\textbf{Student.} After its roughness has saturated, a growing surface still has a fluctuating width. If I change the growth conditions, shouldn't both the mean width and the shape of its distribution respond?

\textbf{Lecturer.} Let us change one thing at a time. In the single-step model, $L$ columns carry integer heights $h_i$ with steps $h_{i+1}-h_i=\pm1$, all in lattice units. Each local minimum rises by 2 at rate $p>0$ (deposition), and each local maximum drops by 2 at rate $q$ (evaporation). The columns form a ring of mean slope $u$, so $h_{i+L}=h_i+uL$, where $|u|<1$ and the number of up-steps, $L(1+u)/2$, is an integer. With $g_i=h_i-ui$ and $\bar g$ its average over the columns, the squared width and its relative variance are
\begin{equation}
w_2=\frac1L\sum_{i=1}^{L}(g_i-\bar g)^2,\qquad
R=\frac{\langle w_2^2\rangle-\langle w_2\rangle^2}{\langle w_2\rangle^2}.
\end{equation}
Angle brackets denote the steady-state average. Our reference is $q=0$, $u=0$ and $L=200$.

\textbf{Student.} With $q=0$ there is no detailed balance. How can you know the steady state?

\textbf{Lecturer.} By counting. Minima and maxima alternate around the ring, so a profile has equally many, say $M$ of each, and is left at rate $(p+q)M$. It is entered from $M$ profiles by deposition, one for each maximum, and from $M$ by evaporation, one for each minimum. Equal probabilities therefore balance gain and loss. The moves swap neighbouring steps and connect all step sequences of the given $u$, so this steady state is unique.

Each step then has variance $A=1-u^2$. Since the sum of the steps is fixed, two different steps have covariance $-A/(L-1)$, and $\langle(g_{i+r}-g_i)^2\rangle=Ar(L-r)/(L-1)$ for $0\le r\le L$. Because $w_2$ is half the mean of $(g_i-g_j)^2$ over all $i$ and $j$,
\begin{equation}\label{eq:lattice}
\langle w_2\rangle=\frac{1}{2L}\sum_{r=1}^{L-1}\frac{Ar(L-r)}{L-1}=\frac{A(L+1)}{12}.
\end{equation}

\textbf{Student.} That is a mean. Where is the distribution?

\textbf{Lecturer.} Take $L$ large at fixed $u$. By Donsker's theorem for walks with fixed end points, the profile approaches a Brownian bridge, with the periodic Gaussian weight
\begin{equation}\label{eq:weight}
P[g]\propto\exp\left[-\frac{1}{2A}\int_0^L(\partial_xg)^2\,dx\right].
\end{equation}
Insert $g=\sum_n c_ne^{2\pi inx/L}$ with $c_{-n}=c_n^*$. Then $w_2=\sum_{n\ge1}2|c_n|^2$ is a sum of independent terms. Each contains two squared Gaussian amplitudes of equal variance, so it is exponentially distributed, with mean $m_n=AL/(2\pi^2n^2)$ and variance $m_n^2$. Hence $\langle w_2\rangle=AL/12$, and Euler's product for $\sinh$ gives, for $s>0$,
\begin{equation}\label{eq:G}
G(s)=\langle e^{-sw_2}\rangle=\prod_{n\ge1}\frac{1}{1+sm_n}=\frac{y}{\sinh y},\qquad y=\sqrt{6s\langle w_2\rangle}.
\end{equation}
With $\zeta(k)=\sum_{n\ge1}n^{-k}$, adding the variances gives
\begin{equation}\label{eq:R}
R=\frac{\sum_n m_n^2}{\left(\sum_n m_n\right)^2}=\frac{\zeta(4)}{\zeta(2)^2}=\frac25.
\end{equation}
The probability that $w_2$ exceeds $t>0$ has the Laplace transform $(1-G)/s$, whose partial fractions are $2\sum_{n\ge1}(-1)^{n-1}/(s+1/m_n)$. Inverting,
\begin{equation}\label{eq:tail}
\mathrm{Prob}(w_2>t)=2\sum_{n\ge1}(-1)^{n-1}\exp\left(-\frac{\pi^2n^2t}{6\langle w_2\rangle}\right).
\end{equation}

Widths and probabilities below refer to this Gaussian limit unless marked as lattice values. The reference mean is 16.67, against the lattice value 16.75. Call a profile rough if $w_2$ exceeds the fixed threshold $t_0=33.3$, twice the reference mean. By \eqref{eq:tail}, 7.45\,\% of the reference profiles are rough.

\medskip
\textbf{Student.} First change: switch on evaporation, $q=p/2$. It removes peaks, so doesn't it smooth the surface?

\textbf{Lecturer.} It also digs minima. Our counting gave equal probabilities for any $q$, so I predict no change in any moment of $w_2$, while growth should run at half speed. A column is a minimum with probability $AL/[4(L-1)]$ and a maximum with the same probability, so the lattice growth velocity is
\begin{equation}
v=(p-q)\frac{(1-u^2)L}{2(L-1)}.
\end{equation}
It falls from $0.503\,p$ to $0.251\,p$, whereas neither rate enters \eqref{eq:lattice} or \eqref{eq:G}.

For large $L$, the curvature $d^2v/du^2=-(p-q)$ defines the coefficient $\lambda$ of the term $(\lambda/2)(\partial_xh)^2$ in the Kardar--Parisi--Zhang equation. At $q=p$ it vanishes, which is the Edwards--Wilkinson case. The two cases thus share one stationary width distribution.

\medskip
\textbf{Student.} Second change: back to the reference, but double $L$. Shouldn't twice as many columns average the fluctuations better and halve $R$?

\textbf{Lecturer.} That would follow from twice as many equal, independent contributions. Here the longest wave carries the fraction $6/\pi^2$ of the mean, or 60.8\,\%, whatever $L$ is. A random walk's squared excursion grows in proportion to its length, so I expect the distribution to stretch by a factor of 2 and keep its shape.

Indeed every $m_n$ doubles. The mean becomes 33.3, and the factor cancels in \eqref{eq:R}. On the lattice, \eqref{eq:lattice} gives the factor $(2L+1)/(L+1)=1.995$. The threshold now equals the mean, so the rough fraction rises from 7.45\,\% to 38.3\,\%.

\medskip
\textbf{Student.} Third change: tilt the reference to $u=1/2$. Isn't a sloping surface rougher?

\textbf{Lecturer.} The mean slope is subtracted in $g$, so what counts is the randomness of the steps. With three quarters of them pointing up, each is more predictable, and as $|u|\to1$ no randomness remains. Reflection turns $u$ into $-u$, so I predict a decrease of relative order $u^2$.

The calculation multiplies every $m_n$ by $1-u^2$. The mean falls by 25\,\% to 12.5, and $R$ stays $2/5$. Since the mean sits in the exponent of \eqref{eq:tail}, the rough fraction responds more strongly: it falls by a factor of 2.99, to 2.49\,\%.

The plot below shows the probability \eqref{eq:tail} against $t$ for the reference ($L=200$, $u=0$, with or without evaporation), the ring twice as long and the tilted ring. On the logarithmic axis the three curves have the same shape and are only shifted, by the factors 2 and $3/4$ in $t$. That shift alone moves the rough fraction, read off at the fixed threshold $t_0$, from 7.45\,\% up to 38.3\,\% or down to 2.49\,\%.

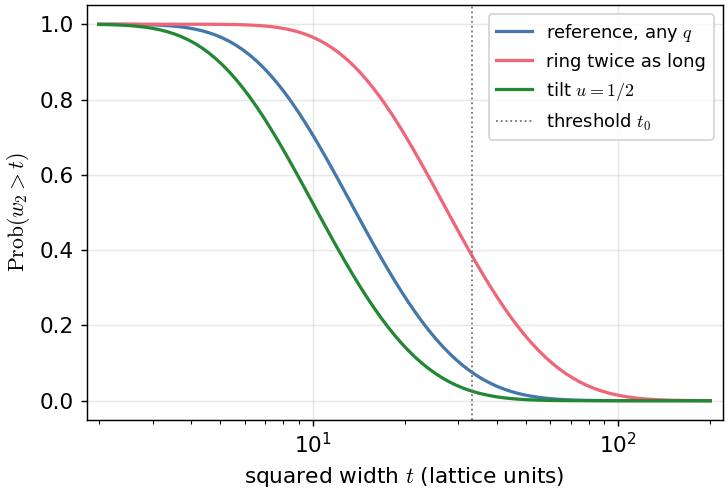

\medskip
\textbf{Student.} Can anything move that $2/5$?

\textbf{Lecturer.} The boundary condition can, and that is our fourth change. Measure $w_2$ in a window of $\ell=200$ columns, about the window's own mean height, on an untilted ring with $L/\ell\to\infty$. The ends of the window are no longer tied together, so half a wave fits inside it. Each wavelength doubles, which quadruples the contribution of one amplitude, but each now has one real amplitude instead of two. I predict twice the mean and, with half as many amplitudes to average over, twice the relative variance.

To calculate, note that the covariance of different steps vanishes in this limit. The weight is \eqref{eq:weight} on an interval of length $\ell$ with free ends. Expanding $g-\bar g=\sum_{n\ge1}a_n\cos(\pi nx/\ell)$ gives $w_2=\sum_n a_n^2/2$. Each term is a single squared Gaussian, with mean $\mu_n=A\ell/(\pi^2n^2)$ and variance $2\mu_n^2$. Therefore $\langle w_2\rangle=A\ell/6=33.3$, and
\begin{equation}
G(s)=\prod_{n\ge1}(1+2s\mu_n)^{-1/2}=\sqrt{\frac{z}{\sinh z}},\qquad z=\sqrt{12s\langle w_2\rangle},
\end{equation}
with $R=2\zeta(4)/\zeta(2)^2=4/5$. Both have doubled, with the growth rules unchanged.

\medskip
\textbf{Student.} Fifth change: on the reference ring I subtract the longest wave from each profile as a background. The mean in the denominator shrinks, so won't $R$ grow?

\textbf{Lecturer.} That wave carries 60.8\,\% of the mean but 92.4\,\% of the variance, the fraction $1/\zeta(4)$. Less than half the mean survives, and less than a tenth of the variance. The remaining terms are closer in size and average better, so I predict that $R$ falls. Dropping $n=1$ from the sums gives
\begin{equation}
\langle w_2\rangle=\frac{AL}{12}\left(1-\frac{6}{\pi^2}\right)=6.53,\qquad
R=\frac{\zeta(4)-1}{[\zeta(2)-1]^2}=0.198.
\end{equation}
The relative variance is about halved. Here are the five responses together.

\begin{center}
\begin{tabular}{lcc}
\hline
Change & $\langle w_2\rangle$ relative to the reference & $R$\\
\hline
Evaporation, $q=p/2$ & 1 & $2/5$\\
Ring twice as long & 2 & $2/5$\\
Tilt, $u=1/2$ & $3/4$ & $2/5$\\
Window in a long ring & 2 & $4/5$\\
Longest wave removed & 0.392 & 0.198\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Then what does the value $2/5$ require?

\textbf{Lecturer.} We used a stationary one-dimensional interface with the Gaussian weight \eqref{eq:weight}, periodic boundaries, and a width measured over the whole ring with all waves kept. Within those premises, a change of $p$, $q$, $u$ or $L$ multiplies all $m_n$ by a common factor, so the distribution of $w_2/\langle w_2\rangle$ is unchanged. The window and the background subtraction alter the set of amplitudes in $w_2$, and with it the shape.